# How far apart can two entropies be?

**Student:** If two density operators are close, their entropies should be close too. What stops me from writing $|S(\rho)-S(\sigma)|\le C\,T$ with one constant $C$ and moving on?

**Lecturer:** Two things: the slope at $T=0$ and the dimension. Let me fix the conventions, and both will appear.

- $\rho$ and $\sigma$ are density operators on a Hilbert space of finite dimension $d\ge 2$.
- Entropy uses natural logarithms and carries no Boltzmann constant: $S(\rho)=-\mathrm{Tr}\,\rho\ln\rho$, with $0\ln 0=0$.
- The trace distance is $T=\tfrac12\|\rho-\sigma\|_1$, half the sum of the absolute eigenvalues of $\rho-\sigma$.
- The binary entropy is $h(x)=-x\ln x-(1-x)\ln(1-x)$.

The claim, the Fannes–Audenaert bound, is
$$|S(\rho)-S(\sigma)|\le f(T),\qquad f(x)=x\ln(d-1)+h(x),\qquad 0\le T\le 1-\tfrac1d .$$

## From operators to eigenvalues

**Student:** The operators need not commute. You can't treat them as two probability distributions.

**Lecturer:** Entropy depends on eigenvalues alone, so I compare the two spectra. Let $p_1\ge\dots\ge p_d$ be the eigenvalues of $\rho$ and $q_1\ge\dots\ge q_d$ those of $\sigma$. Define
$$t=\tfrac12\sum_k|p_k-q_k| .$$
I claim that $t\le T$.

**Student:** Why should sorting the eigenvalues bring the states closer? You have thrown away the eigenvectors.

**Lecturer:** Split the difference into its positive and negative parts, $\rho-\sigma=P-N$, where $P,N\ge0$ act on orthogonal subspaces. Then $\|\rho-\sigma\|_1=\mathrm{Tr}\,P+\mathrm{Tr}\,N=2T$. Now define
$$C=\rho+N=\sigma+P .$$
The two expressions agree because of the splitting. Thus $C\ge\rho$ and $C\ge\sigma$.

The Courant–Fischer theorem for a Hermitian matrix states
$$\lambda_k(C)=\max_{\dim V=k}\ \min_{v\in V,\ \|v\|=1}\langle v|C|v\rangle ,$$
with eigenvalues in decreasing order. Replacing $C$ by $\rho$ or $\sigma$ lowers or preserves every expectation value, so $\lambda_k(C)\ge\max(p_k,q_k)$. Since $|a-b|=2\max(a,b)-a-b$,
$$2t=\sum_k\left[2\max(p_k,q_k)-p_k-q_k\right]\le 2\,\mathrm{Tr}\,C-\mathrm{Tr}\,\rho-\mathrm{Tr}\,\sigma=\mathrm{Tr}\,N+\mathrm{Tr}\,P=2T .$$

**Student:** So the eigenvectors can add to the distance but cannot reduce it below $t$. I accept that.

## A joint distribution that agrees as often as possible

**Lecturer:** Next I bound the difference of the Shannon entropies $H(p)=-\sum_kp_k\ln p_k$ and $H(q)$. If $t=0$, the spectra agree and the difference is zero. For $t>0$, write $(x)_+=\max(x,0)$ and define a joint distribution of two indices $X$ and $Y$:
$$w_{ij}=\delta_{ij}\min(p_i,q_i)+\frac{(p_i-q_i)_+\,(q_j-p_j)_+}{t} .$$

**Student:** You need to show that its marginals are $p$ and $q$. It looks contrived.

**Lecturer:** Both distributions sum to one, so the total excess of $p$ over $q$ equals the total excess of $q$ over $p$. Their sum is $2t$, so each is $t$. Summing over $j$ gives
$$\sum_jw_{ij}=\min(p_i,q_i)+(p_i-q_i)_+=p_i ,$$
and summing over $i$ gives $q_j$ in the same way. On the diagonal the second term vanishes, because $p_i-q_i$ and $q_i-p_i$ cannot both be positive. Therefore
$$\Pr(X=Y)=\sum_i\min(p_i,q_i)=\sum_i\left[p_i-(p_i-q_i)_+\right]=1-t .$$

**Student:** And how does a joint distribution help with a difference of two separate entropies?

**Lecturer:** The conditional entropy $H(Y|X)=H(X,Y)-H(X)$ is an average of Shannon entropies, hence non-negative. So $H(X)\le H(X,Y)$, and
$$H(p)-H(q)=H(X)-H(Y)\le H(X,Y)-H(Y)=H(X|Y) .$$
What remains is the uncertainty about $X$ once $Y$ is known.

## Bounding the remaining uncertainty

**Student:** But you don't know the conditional distribution in general. It depends on all the eigenvalues.

**Lecturer:** I compare it with a simple guess. For each $j$ with $q_j>0$ let $w(i|j)=w_{ij}/q_j$, and take
$$r(i|j)=\begin{cases}1-t,& i=j,\\[2pt] t/(d-1),& i\ne j.\end{cases}$$
This is normalised, since there are $d-1$ values $i\ne j$. It is positive, since $0<t\le T\le 1-1/d<1$. The inequality $\ln x\le x-1$ gives
$$\sum_{i:\,w(i|j)>0}w(i|j)\ln\frac{r(i|j)}{w(i|j)}\le\sum_{i:\,w(i|j)>0}\left[r(i|j)-w(i|j)\right]\le 1-1=0 .$$
This is Gibbs' inequality. It rearranges to
$$-\sum_iw(i|j)\ln w(i|j)\le-\sum_iw(i|j)\ln r(i|j) .$$
Multiply by $q_j$ and sum over $j$. The left side becomes $H(X|Y)$. On the right, the total weight with $i=j$ is $1-t$ and the total weight with $i\ne j$ is $t$:
$$H(X|Y)\le-(1-t)\ln(1-t)-t\ln\frac{t}{d-1}=t\ln(d-1)+h(t)=f(t) .$$

**Student:** That bounds $H(p)-H(q)$. I asked about the absolute value.

**Lecturer:** Exchange the roles of $p$ and $q$. The number $t$ is unchanged, so $H(q)-H(p)\le f(t)$ as well. Hence
$$|S(\rho)-S(\sigma)|\le f(t) .$$

## Returning to the trace distance

**Student:** Your bound contains $t$, but the claim contains $T$. Knowing $t\le T$ is not enough unless $f$ increases.

**Lecturer:** Right, and this is where the restriction on $T$ enters. Differentiate:
$$f'(x)=\ln(d-1)+\ln\frac{1-x}{x}=\ln\frac{(d-1)(1-x)}{x} .$$
The derivative is non-negative when $(d-1)(1-x)\ge x$, that is, when $x\le 1-1/d$. So for $t\le T\le1-1/d$ we have $f(t)\le f(T)$, which completes the proof:
$$\boxed{\,|S(\rho)-S(\sigma)|\le T\ln(d-1)+h(T),\qquad 0\le T\le1-\tfrac1d\,}$$

**Student:** What can you say from this argument beyond $T=1-1/d$?

**Lecturer:** Gibbs' inequality with the uniform distribution as the guess gives $0\le S\le\ln d$ for every state. So $|S(\rho)-S(\sigma)|\le\ln d$ there. The two statements join continuously, because $f(1-1/d)=\ln d$.

And here is the answer to your first proposal. As $x\to0^+$, $f'(x)\to+\infty$. If the bound is attained, no linear estimate $C\,T$ can hold near $T=0$.

## Could the bound be improved?

**Student:** "If the bound is attained." You used several inequalities in a row. Surely some slack accumulated.

**Lecturer:** Take an orthonormal basis $|1\rangle,\dots,|d\rangle$ and the states
$$\sigma=|1\rangle\langle1|,\qquad \rho=\mathrm{diag}\left(1-T,\frac{T}{d-1},\dots,\frac{T}{d-1}\right).$$
The pure state must be the basis vector that carries the weight $1-T$. The eigenvalues of $\rho-\sigma$ are $-T$ once and $T/(d-1)$ taken $d-1$ times, so their trace distance is $\tfrac12(T+T)=T$. Also $S(\sigma)=0$ and
$$S(\rho)=-(1-T)\ln(1-T)-T\ln\frac{T}{d-1}=f(T) .$$
Equality holds for every $T$ in the stated range, so no smaller function of $T$ and $d$ will do.

**Student:** Then let me remove $d$. I want a bound that depends on $T$ alone.

**Lecturer:** Fix any $T$ with $0<T<1$ and let $d$ grow. Once $d\ge1/(1-T)$, this pair lies in the stated range, and its entropy difference $T\ln(d-1)+h(T)$ grows without limit. So no finite function of $T$ alone can bound the difference in all dimensions.

How much does the dimension raise the largest possible entropy difference at a given $T$? The plot shows $f(T)$ for four fixed values of $d$, up to $T=1/2$, so that every curve stays in its stated range. All of them leave zero steeply, and they fan out as $T$ grows, with the larger dimension always on top.

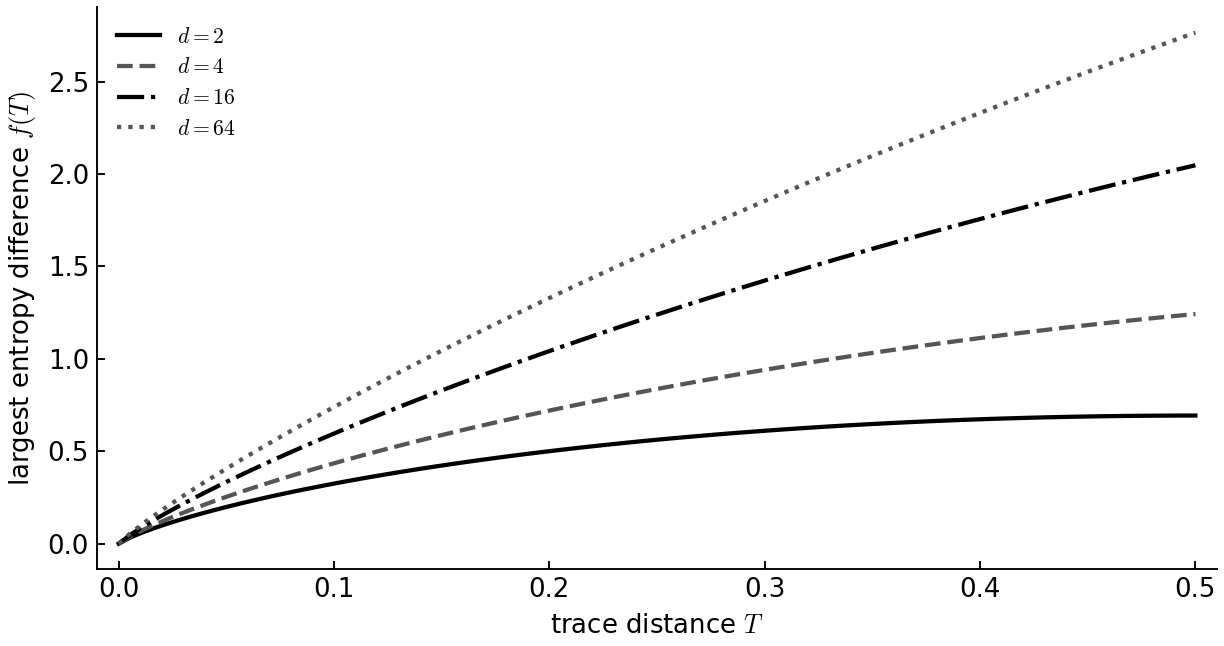

**Student:** Would restricting the energy rescue me?

**Lecturer:** For a harmonic oscillator with number operator $\hat n$, yes. Let both states satisfy $\langle\hat n\rangle\le\bar n$ with $\bar n>0$. Let $\tau$ be the thermal state with eigenvalues $(1-y)y^n$ and $y=\bar n/(1+\bar n)$. Klein's inequality, the operator form of Gibbs' inequality, gives
$$S(\rho)\le-\mathrm{Tr}\,\rho\ln\tau=-\ln(1-y)-\langle\hat n\rangle\ln y\le(\bar n+1)\ln(\bar n+1)-\bar n\ln\bar n .$$
Both entropies lie between zero and this number, so their difference does too, and no dimension appears.

## Truncating a Heisenberg chain

**Student:** Now make it concrete. I cut a spin chain in two, keep the largest Schmidt weights and discard the rest. Which $T$ do I use?

**Lecturer:** The discarded weight itself. Let $\rho$ be the reduced state of the block, with eigenvalues $p_k$. These are the squared Schmidt coefficients. Keep a set $K$ of its eigenvectors, let $\varepsilon<1$ be the discarded weight, and renormalise the kept part to get $\sigma$. The two states commute, so
$$T=\frac12\left[\varepsilon+\sum_{k\in K}p_k\left(\frac1{1-\varepsilon}-1\right)\right]=\frac12(\varepsilon+\varepsilon)=\varepsilon .$$

As a model system, take a row of four semiconductor quantum dots with one electron spin each. Assume equal exchange $J>0$ between neighbours and no other coupling:
$$H=J\left(\mathbf S_1\cdot\mathbf S_2+\mathbf S_2\cdot\mathbf S_3+\mathbf S_3\cdot\mathbf S_4\right),$$
with spins in units of $\hbar$. The state is the ground state, and the block is dots 1 and 2, so $d=4$.

**Student:** That is a 16-dimensional problem. Are you going to diagonalise it on the board?

**Lecturer:** Two dimensions suffice. The couplings are antiferromagnetic and connect two sublattices of equal size into one chain, so the Lieb–Mattis theorem gives a unique ground state of total spin zero. Four spins have two such states: $|A\rangle$, with a singlet on each pair (12) and (34), and $|B\rangle$, with a triplet on each pair, coupled to total spin zero.

- The product $\mathbf S_1\cdot\mathbf S_2$ is $-3/4$ in a singlet and $1/4$ in a triplet. The two outer bonds therefore contribute $-3/2$ in $|A\rangle$ and $1/2$ in $|B\rangle$.
- In $|A\rangle$ the middle bond has zero mean, because a single spin has zero mean in a singlet.
- Within the triplets, $\mathbf S_2$ acts as half the spin of pair (12), and $\mathbf S_3$ as half that of pair (34). The middle bond in $|B\rangle$ is thus $\tfrac14\cdot\tfrac12(0-2-2)=-\tfrac12$.
- The identity $(\mathbf S_2\cdot\mathbf S_3)^2=\tfrac3{16}-\tfrac12\mathbf S_2\cdot\mathbf S_3$ shows that $\mathbf S_2\cdot\mathbf S_3|A\rangle$ has squared norm $3/16$. This vector has total spin zero and is orthogonal to $|A\rangle$, so it equals $\tfrac{\sqrt3}4|B\rangle$ with a suitable sign of $|B\rangle$.

Hence
$$\frac HJ=\begin{pmatrix}-\tfrac32&\tfrac{\sqrt3}4\\[2pt]\tfrac{\sqrt3}4&0\end{pmatrix},\qquad \frac{E_0}J=-\frac34-\frac{\sqrt3}2 .$$
For the ground state $a|A\rangle+b|B\rangle$, the first row gives $b/a=-(2-\sqrt3)$. The triplet weight is
$$w=\frac{b^2}{a^2+b^2}=\frac{2-\sqrt3}4 .$$

**Student:** And the Schmidt spectrum?

**Lecturer:** Trace out dots 3 and 4. The cross terms between $|A\rangle$ and $|B\rangle$ vanish, since singlet and triplet on (34) are orthogonal. The part from $|B\rangle$ is rotation invariant on a spin-1 space, so by Schur's lemma it is proportional to the identity. The spectrum is
$$\left(1-w,\ \frac w3,\ \frac w3,\ \frac w3\right).$$

**Student:** That is your saturating state!

**Lecturer:** With $T=w$ and $d=4$, yes. Keeping the singlet alone leaves a pure state, and the entropy error equals the bound. For contrast, also keep one of the three triplet states. The discarded weight is then $2w/3$, and the renormalised state has eigenvalues $(1-w)/(1-2w/3)$ and $(w/3)/(1-2w/3)$.

| States kept | Discarded weight $T$ | Entropy error | Bound $T\ln3+h(T)$ |
|---|---|---|---|
| 1 | 0.0670 | 0.319 | 0.319 |
| 2 | 0.0447 | 0.208 | 0.232 |

**Student:** So in the first row I discard a weight of 0.0670, yet the entropy changes by 4.77 times that number.

**Lecturer:** And the bound predicts that factor in full, because this truncation attains it. In the second row the error lies below the bound: the discarded weight fixes a ceiling, while the spectrum decides whether the ceiling is reached.